Dear colleague,

You asked how much longer a phosphonic acid inhibitor stays on aluminium oxide when it holds on by two or three anchor bonds instead of one. The answer follows from a small rate model with two parameters. If a bond opens at rate $k$ and an open anchor recloses at rate $xk$, the mean lifetimes are
\begin{equation}
T_1=\frac{1}{k},\qquad T_2=\frac{3+x}{2k},\qquad T_3=\frac{11+7x+2x^2}{6k}.
\label{eq:result}
\end{equation}
Below I derive these three formulas, obtain them a second time by a different count, and turn them into a test you can apply to measured lifetimes.

\section*{Premises}

Let $N$ be the number of anchors the molecule can use: $N=1$ for monodentate, $N=2$ for bidentate and $N=3$ for tridentate binding. Each anchor is one P--O--Al link, either closed or open. I assume the following.

\begin{enumerate}
\item Each closed bond opens at the constant rate $k>0$, whatever the other bonds do.
\item While at least one bond is closed, each open anchor recloses at the constant rate $xk$, with $x\ge 0$. The number $x$ is thus the ratio of the reclosing rate to the opening rate.
\item When the last bond opens, the molecule leaves and does not return.
\item At time zero all $N$ bonds are closed.
\item The values of $k$ and $x$ are the same for the three binding forms.
\end{enumerate}

Constant rates mean that the future depends on the present state and not on the time already spent in it. As the anchors are equivalent, the number $n$ of closed bonds is enough to describe the state. From $n$ closed bonds, with $1\le n\le N$, the molecule moves
\begin{equation}
n\to n-1 \ \text{ at rate } nk,\qquad n\to n+1\ \text{ at rate } (N-n)xk .
\label{eq:rates}
\end{equation}
The lifetime $T_N$ is the mean time to reach $n=0$ from $n=N$.

This mean is finite. From any $n$ there is a positive probability that $n$ openings in a row empty the anchors within a time $1/k$. Let $p>0$ be the smallest of these $N$ probabilities. The probability of still being held after a time $m/k$ is then at most $(1-p)^m$, and summing over $m=0,1,2,\dots$ bounds the mean lifetime by $1/(kp)$. The same bound holds from every starting state, so the mean times below may be added and subtracted freely.

\section*{One step down at a time}

Let $h_n$ be the mean time to go from $n$ closed bonds to $n-1$ for the first time. Since $n$ changes by one at each event, a molecule that starts at $N$ must pass through $N-1$, $N-2$ and so on before it detaches. Therefore
\begin{equation}
T_N=h_N+h_{N-1}+\dots+h_1 .
\label{eq:sum}
\end{equation}

To find $h_n$, look at the first event after arrival in state $n$. The total rate of events is $r_n=nk+(N-n)xk$, so the mean waiting time is $1/r_n$. With probability $nk/r_n$ the event is an opening, and the step down is complete. With probability $(N-n)xk/r_n$ it is a reclosure. The molecule must then first come back from $n+1$ to $n$, which takes $h_{n+1}$ on average, and start afresh from $n$, which takes another $h_n$. Hence
\begin{equation}
h_n=\frac{1}{r_n}+\frac{(N-n)xk}{r_n}\,\bigl(h_{n+1}+h_n\bigr).
\end{equation}
Multiply by $r_n$ and subtract $(N-n)xk\,h_n$ from both sides. What remains is
\begin{equation}
nk\,h_n=1+(N-n)xk\,h_{n+1}\quad(1\le n<N),\qquad h_N=\frac{1}{Nk}.
\label{eq:rec}
\end{equation}
The second relation holds because no anchor is open at $n=N$, so the first event is an opening.

\section*{One, two and three anchors}

\textbf{One anchor.} Here $T_1=h_1=1/k$. The parameter $x$ does not enter, because the first opening ends the molecule's stay.

\textbf{Two anchors.} Equation \eqref{eq:rec} with $N=2$ gives
\begin{equation}
h_2=\frac{1}{2k},\qquad
h_1=\frac{1}{k}\left(1+xk\,h_2\right)=\frac{2+x}{2k},
\end{equation}
and the sum is
\begin{equation}
T_2=\frac{1}{2k}+\frac{2+x}{2k}=\frac{3+x}{2k}.
\end{equation}

\textbf{Three anchors.} With $N=3$, one anchor can reclose at $n=2$ and two can reclose at $n=1$. Thus
\begin{align}
h_3&=\frac{1}{3k},\\
h_2&=\frac{1}{2k}\left(1+xk\,h_3\right)=\frac{3+x}{6k},\\
h_1&=\frac{1}{k}\left(1+2xk\,h_2\right)=\frac{3+3x+x^2}{3k}.
\label{eq:h1}
\end{align}
Over the common denominator $6k$ the sum becomes
\begin{equation}
T_3=\frac{2+(3+x)+(6+6x+2x^2)}{6k}=\frac{11+7x+2x^2}{6k}.
\end{equation}
This completes the derivation of \eqref{eq:result}.

\section*{A second count: where the time is spent}

The same lifetimes follow from a balance of events, which also shows where the gain comes from. Let $\tau_n$ be the mean total time that the molecule spends with $n$ closed bonds during its whole stay. The mean number of openings from $n$ to $n-1$ is $nk\,\tau_n$. The mean number of reclosures from $n-1$ to $n$ is $(N-n+1)xk\,\tau_{n-1}$ for $n\ge 2$, and zero for $n=1$. Each history starts at $N$ and ends at $0$, so it crosses between $n$ and $n-1$ downwards once more than upwards. This gives
\begin{equation}
k\tau_1=1,\qquad nk\,\tau_n=1+(N-n+1)xk\,\tau_{n-1}\quad(2\le n\le N).
\end{equation}
For three anchors,
\begin{equation}
\tau_1=\frac{1}{k},\qquad \tau_2=\frac{1+2x}{2k},\qquad \tau_3=\frac{2+x+2x^2}{6k},
\label{eq:tau}
\end{equation}
and their sum is again $(11+7x+2x^2)/(6k)$.

The first entry deserves your attention. Whatever the number of anchors, the molecule spends a mean total time $1/k$ hanging by a single bond. Additional anchors do not change this time. They add the time spent in the states with two and three closed bonds, and that added time is the whole gain.

\section*{What reclosing contributes}

Set $x=0$, so that an opened anchor stays open. The lifetimes become $1/k$, $3/(2k)$ and $11/(6k)$. For three anchors this is the mean of the longest of three independent bond lifetimes,
\begin{equation}
\int_0^\infty\left[1-\left(1-e^{-kt}\right)^3\right]dt=\frac{11}{6k}.
\end{equation}
Without reclosing, three anchors therefore less than double the lifetime. Any larger gain in this model comes from reclosing.

For general $x$ the gain per added anchor is
\begin{equation}
\frac{T_2}{T_1}=\frac{x+3}{2},\qquad
\frac{T_3}{T_2}=\frac{2x^2+7x+11}{3(x+3)}=\frac{2x+1}{3}+\frac{8}{3(x+3)} .
\label{eq:gain}
\end{equation}
The last form uses $2x^2+7x+11=(x+3)(2x+1)+8$. As $x\to\infty$, the two ratios divided by $x$ tend to $1/2$ and $2/3$. Each extra anchor thus multiplies the lifetime by a factor of order $x$, with a prefactor below one.

$x$ runs along the horizontal axis of the figure, which shows the lifetimes for one, two and three anchors in units of $T_1$; these ratios do not depend on $k$. For $x$ well below 1 the curves for two and three anchors stay close to their values without reclosing, 3/2 and 11/6. For large $x$ they rise as $x$ and $x^2$, so the advantage of the third anchor over the second keeps growing.

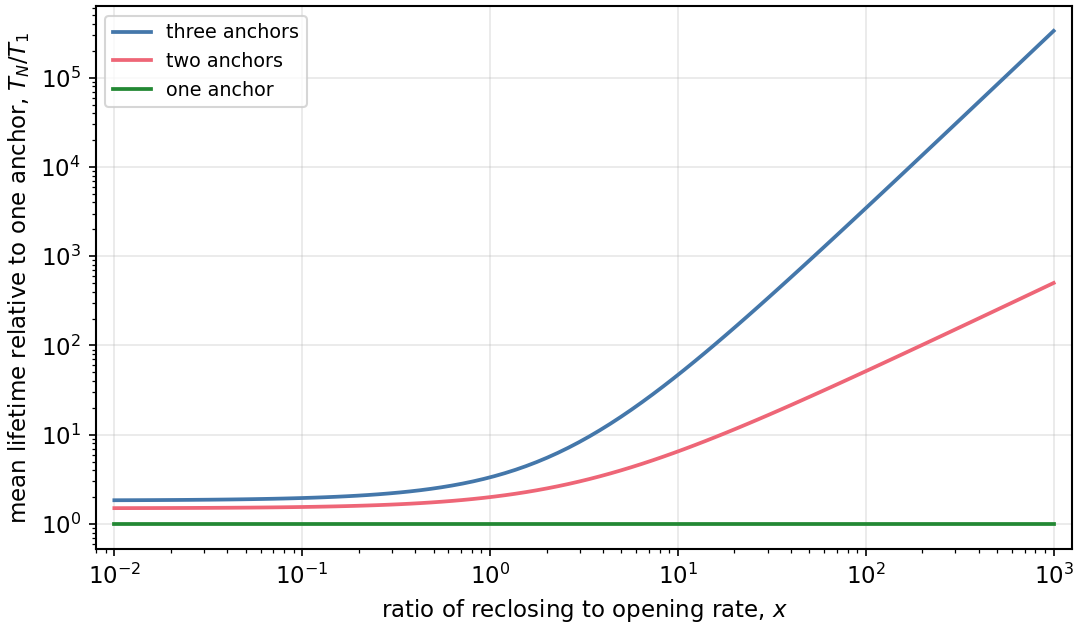

The prefactors follow a pattern. By \eqref{eq:rec}, $h_n$ is a polynomial in $x$ of degree $N-n$, so the highest power in $T_N$ comes from $h_1$. Its coefficient is the product of the factors $(N-n)/n$ for $n=1,\dots,N-1$, times $1/(Nk)$. The numerators and the denominators of these factors both multiply to $(N-1)!$, so the product is one and
\begin{equation}
T_N\sim\frac{x^{N-1}}{Nk},\qquad \frac{T_N}{T_{N-1}}\sim\frac{N-1}{N}\,x\qquad(x\to\infty,\ N\ge 2).
\end{equation}

You may wonder what happens if a tridentate molecule has just landed and holds by one bond. Its mean lifetime is then $h_1$ from \eqref{eq:h1}. Compared with a molecule that starts fully bound, it loses
\begin{equation}
T_3-h_1=h_2+h_3=\frac{5+x}{6k}.
\label{eq:start}
\end{equation}
This loss grows as $x$, while $T_3$ grows as $x^2$, so the relative loss tends to zero as $x\to\infty$.

\section*{A test with measured lifetimes}

Suppose you can measure the mean lifetimes of the three binding forms under the same conditions. The first two fix both parameters. With $G=T_2/T_1$, equation \eqref{eq:gain} gives
\begin{equation}
k=\frac{1}{T_1},\qquad x=2G-3 .
\end{equation}
Since $x\ge 0$, the model requires $G\ge 3/2$. Inserting this $x$ into $T_3$ gives
\begin{equation}
\frac{T_3}{T_1}=\frac{11+7(2G-3)+2(2G-3)^2}{6}=\frac{4G^2-5G+4}{3}.
\label{eq:test}
\end{equation}
The third lifetime is then a prediction with no free parameter. If your three values violate \eqref{eq:test} by more than their uncertainty, at least one of the five premises does not hold for your layer.

\section*{Illustration: phosphonic acid on aluminium oxide}

Take $x=$ 100 and an assumed opening rate $k=$ 0.01 s$^{-1}$. An open anchor then recloses at 1 s$^{-1}$. Equation \eqref{eq:result} gives these mean lifetimes:

\begin{center}
\begin{tabular}{lll}
Binding & Mean lifetime (s) & Gain over monodentate\\
\hline
monodentate & 100 & 1\\
bidentate & 5150 & 51.5\\
tridentate & 3.45 × 10⁵ & 3450
\end{tabular}
\end{center}

The second anchor multiplies the lifetime by 51.5 and the third by a further 67.0. The leading terms $x/2$ and $2x/3$ would give 50 and 66.7. By \eqref{eq:tau}, the tridentate molecule spends 97.1 \% of its stay with all three bonds closed and 0.029 \% hanging by one. By \eqref{eq:start}, starting from one bond instead of three shortens its mean lifetime by 0.51 \%.

The lifetimes in seconds scale as $1/k$ and so rest on the assumed opening rate. The gains, the time shares and the relative loss depend on $x$ alone.